# Return flux in a sublimation-limited chamber clean

## Statement

A chlorine-based clean turns hafnium oxide residue on a chamber wall into solid HfCl4, which must leave by sublimation at a net molar flux $J$. If no sublimed molecule comes back to the wall, the lowest wall temperature that delivers $J$ is

$$T_0=-\frac{2L}{R\,W_{-1}(-2c^2)},\qquad c=\frac{J\sqrt{2\pi ML}}{s\,p^*},\qquad T_0<\frac{2L}{R}.$$

Here $L$ is the molar enthalpy of sublimation, $M$ the molar mass, $s$ the condensation coefficient, $p^*$ the prefactor of the vapour pressure and $W_{-1}$ the lower real Lambert branch.

The assumption examined here is the absence of a return flux. Let the covered wall have area $A$, and let the pump port have area $A_p$ and capture probability $a$. Dropping the assumption has these consequences:

- The required temperature becomes
$$T_\kappa=-\frac{2L}{R\,W_{-1}\!\left(-2(1+\kappa)^2c^2\right)},\qquad \kappa=\frac{sA}{aA_p}.$$
- The first correction, in powers of $\lambda=\ln(1+\kappa)$, is
$$\Delta T_1=\frac{T_0\,\lambda}{x_0-\tfrac12}=\frac{RT_0^2\,\lambda}{L-\tfrac12RT_0},\qquad x_0=\frac{L}{RT_0}.$$
- In the model chamber specified below, the first correction is 19.4 K and the full rise is 20.8 K.

## Premises

1. The wall has one temperature $T$ and stays covered with solid product, so chlorination keeps pace with sublimation.
2. The vapour is ideal, with saturation pressure $p_{\rm sat}=p^*e^{-L/RT}$ and with $L$ and $p^*$ constant.
3. The enclosure consists of the covered wall and the port. Product molecules strike both with the same molar flux $\Gamma$ per unit area.
4. Of the molecules that strike the wall, a fraction $s$ condenses and the rest returns to the gas. Of those that strike the port, a fraction $a$ is removed for good and the rest returns to the gas. Both fractions are constant.
5. The state is steady, and product molecules are neither formed nor destroyed in the gas.

The flux $J$ counts net loss from the wall, in moles per unit area and time.

## Proof of the vacuum result

At equilibrium between solid and vapour, the incident flux is $p_{\rm sat}/\sqrt{2\pi MRT}$. A fraction $s$ of it condenses, and emission must balance this condensation. The solid therefore emits

$$E(T)=\frac{s\,p^*e^{-L/RT}}{\sqrt{2\pi MRT}}.$$

Take this emission to depend on the solid and its temperature, whatever gas stands above it. Without a return flux, the net flux equals the emission, $J=E(T)$. With $x=L/RT$ this condition reads

$$\sqrt{x}\,e^{-x}=c.$$

Squaring and multiplying by $-2$ gives $(-2x)e^{-2x}=-2c^2$, so $-2x$ is a value of the Lambert function at $-2c^2$.

The logarithmic derivative of $\sqrt{x}\,e^{-x}$ is $1/(2x)-1$. The function therefore has its maximum $1/\sqrt{2e}$ at $x=\tfrac12$ and falls for larger $x$. In terms of temperature, the emission rises from zero until $T=2L/R$. For $c<1/\sqrt{2e}$, the first temperature at which it reaches $J$ thus has $x>\tfrac12$, or $-2x<-1$. This selects $W_{-1}$ and gives the formula for $T_0$.

## Where the assumption enters

It enters at the step $J=E(T)$. With molecules returning from the gas, the net flux is

$$J=E(T)-s\Gamma.$$

The incident flux follows from the steady balance of product molecules in the gas:

$$EA=s\Gamma A+a\Gamma A_p,\qquad \Gamma=\frac{EA}{sA+aA_p}.$$

Inserting $\Gamma$ gives

$$J=E\,\frac{aA_p}{sA+aA_p}=\frac{E(T)}{1+\kappa}.$$

The same factor follows from counting encounters. At each encounter with the boundary, a molecule is pumped with probability $g=aA_p/(A+A_p)$ and condenses with probability $q=sA/(A+A_p)$. Otherwise it flies on. The probability that it is pumped before it condenses is

$$\sum_{n=0}^{\infty}g(1-g-q)^n=\frac{g}{g+q}=\frac{1}{1+\kappa}.$$

The wall must therefore emit $(1+\kappa)J$ to lose $J$. Replacing $c$ by $(1+\kappa)c$ in the vacuum proof gives $T_\kappa$, provided that $(1+\kappa)c<1/\sqrt{2e}$. The vacuum result is the limit $\kappa\to0$.

The correction can also be absorbed into the condensation coefficient. Since $c$ is proportional to $1/s$, the vacuum formula stays valid if $s$ is replaced by $s_{\rm eff}$, where

$$\frac{1}{s_{\rm eff}}=\frac{1+\kappa}{s}=\frac1s+\frac{A}{aA_p}.$$

The two terms add like resistances in series: one belongs to the surface, the other to the pump port.

## Derivation of the first correction

The logarithm of the corrected condition is

$$x-\tfrac12\ln x=-\ln c-\lambda.$$

Differentiation with respect to $\lambda$ at fixed $c$ gives

$$\frac{dx}{d\lambda}=-\frac{x}{x-\tfrac12}.$$

Since $T=L/(Rx)$, it follows that

$$\frac{dT}{d\lambda}=-\frac{T}{x}\frac{dx}{d\lambda}=\frac{T}{x-\tfrac12}.$$

At $\lambda=0$ this slope, multiplied by $\lambda$, is $\Delta T_1$. For $\kappa\to0$, $\lambda$ tends to $\kappa$, and the correction becomes linear in the area ratio.

A second differentiation gives

$$\frac{d^2T}{d\lambda^2}=\frac{T\,(2x-\tfrac12)}{(x-\tfrac12)^3}.$$

This is positive for $x>\tfrac12$, so $T$ is a convex function of $\lambda$ and lies above its tangent. The first correction therefore underestimates the rise for every $\kappa>0$ that satisfies the existence condition. The next term of the expansion is

$$\Delta T_2=\frac{\lambda^2}{2}\,\frac{T_0(2x_0-\tfrac12)}{(x_0-\tfrac12)^3}.$$

## Size in the HfCl4 model

The model solid has the molar mass of HfCl4, formed from atomic masses of 178.49 amu for Hf and 35.45 amu for Cl. Its sublimation data are assumed: $L$ = 100 kJ/mol and $p^*$ = 10¹⁴ Pa. The condensation coefficient is assumed to be $s$ = 0.5, and the port's capture probability is assumed to be $a$ = 0.4. The chamber has a given covered area $A$ = 0.5 m² and a given port area $A_p$ = 0.05 m². The required net flux is $J$ = 2 × 10⁻⁶ mol/(m² s). All temperatures below belong to this model.

These inputs give $\kappa$ = 12.5, $\lambda$ = 2.60 and $x_0$ = 40.4.

| Quantity | Value in K |
|---|---|
| Vacuum result $T_0$ | 297.6 |
| First correction $\Delta T_1$ | 19.4 |
| Second term $\Delta T_2$ | 1.3 |
| Full result $T_\kappa$ | 318.4 |
| Full rise $T_\kappa-T_0$ | 20.8 |

The first correction supplies 93.4 percent of the full rise. Using $\kappa$ in place of $\lambda$ would give 93.2 K, which exceeds the full rise. The logarithm matters here because $\kappa$ is larger than 1.

The temperature rise above $T_0$ is plotted against $\kappa$, in full and in the first correction, with $L$ = 100 kJ/mol and $T_0$ = 297.6 K held fixed. The two curves run together at small $\kappa$, and the full rise pulls ahead as $\kappa$ grows. At the marked value for the model chamber they differ by 1.4 K.

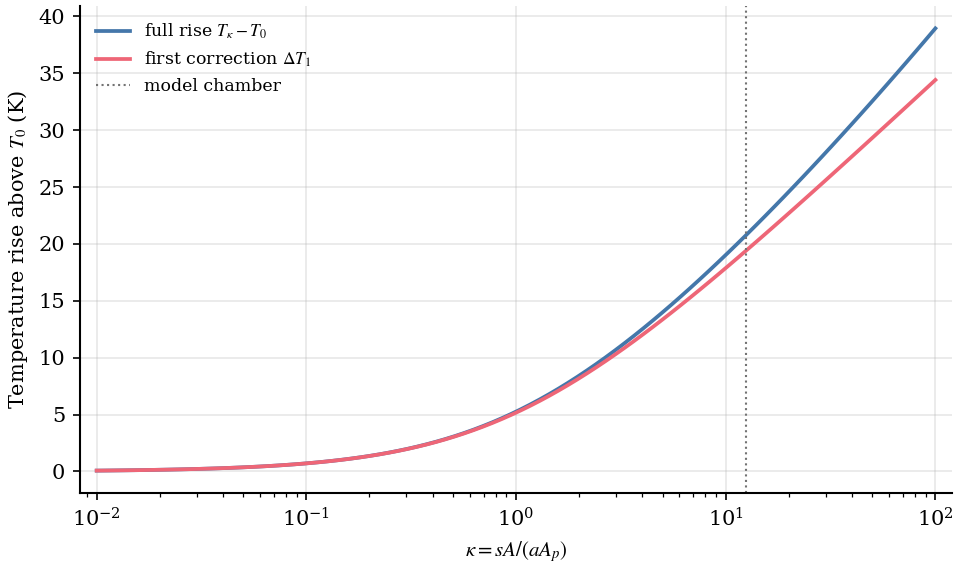

The fluxes confirm the balance. At $T_\kappa$ the wall emits 2.70 × 10⁻⁵ mol/(m² s), and 2.50 × 10⁻⁵ mol/(m² s) condenses again. The difference is the required $J$.

If the wall were held at $T_0$ instead, the net flux would be $J/(1+\kappa)$. Removing a fixed amount of product per unit area would then take 13.5 times as long as the vacuum result predicts, as long as the wall stays covered.

## Consequence for the condensation coefficient

The return flux also changes how strongly the answer depends on $s$. From the series form of $s_{\rm eff}$,

$$\frac{d\ln s_{\rm eff}}{d\ln s}=\frac{1}{1+\kappa}.$$

An increase of $\ln s_{\rm eff}$ acts like an equal decrease of $\lambda$ in the temperature condition. Hence, with $x_\kappa=L/(RT_\kappa)$,

$$\frac{dT_\kappa}{d\ln s}=-\frac{1}{1+\kappa}\,\frac{T_\kappa}{x_\kappa-\tfrac12}.$$

The table repeats the calculation for three assumed values of $s$, with all other inputs unchanged.

| $s$ | $\kappa$ | $T_0$ in K | $T_\kappa$ in K |
|---|---|---|---|
| 0.1 | 2.50 | 310.2 | 320.6 |
| 0.5 | 12.5 | 297.6 | 318.4 |
| 1 | 25 | 292.6 | 318.1 |

Between the first and last rows, the vacuum result changes by 17.6 K, while the corrected result changes by 2.6 K. In this model the port term $A/(aA_p)$ exceeds $1/s$ in every row, so the port contributes the larger resistance.

## Pumping needed to keep the vacuum result

Suppose that the wall may be at most $\delta$ = 1 K hotter than $T_0$. Since $E(T_0)=J$, the largest allowed ratio is

$$\kappa_\delta=\frac{E(T_0+\delta)}{E(T_0)}-1=\sqrt{\frac{T_0}{T_0+\delta}}\,\exp\!\left[\frac LR\left(\frac1{T_0}-\frac1{T_0+\delta}\right)\right]-1.$$

The port must then satisfy $aA_p\ge sA/\kappa_\delta$. In the model, $\kappa_\delta$ = 0.143, and the required product $aA_p$ is 1.75 m². Because $a\le1$, the port area would have to be at least this large. That exceeds the covered wall area of 0.5 m². For this chamber, the wall temperature should therefore be set from $T_\kappa$, with the port included.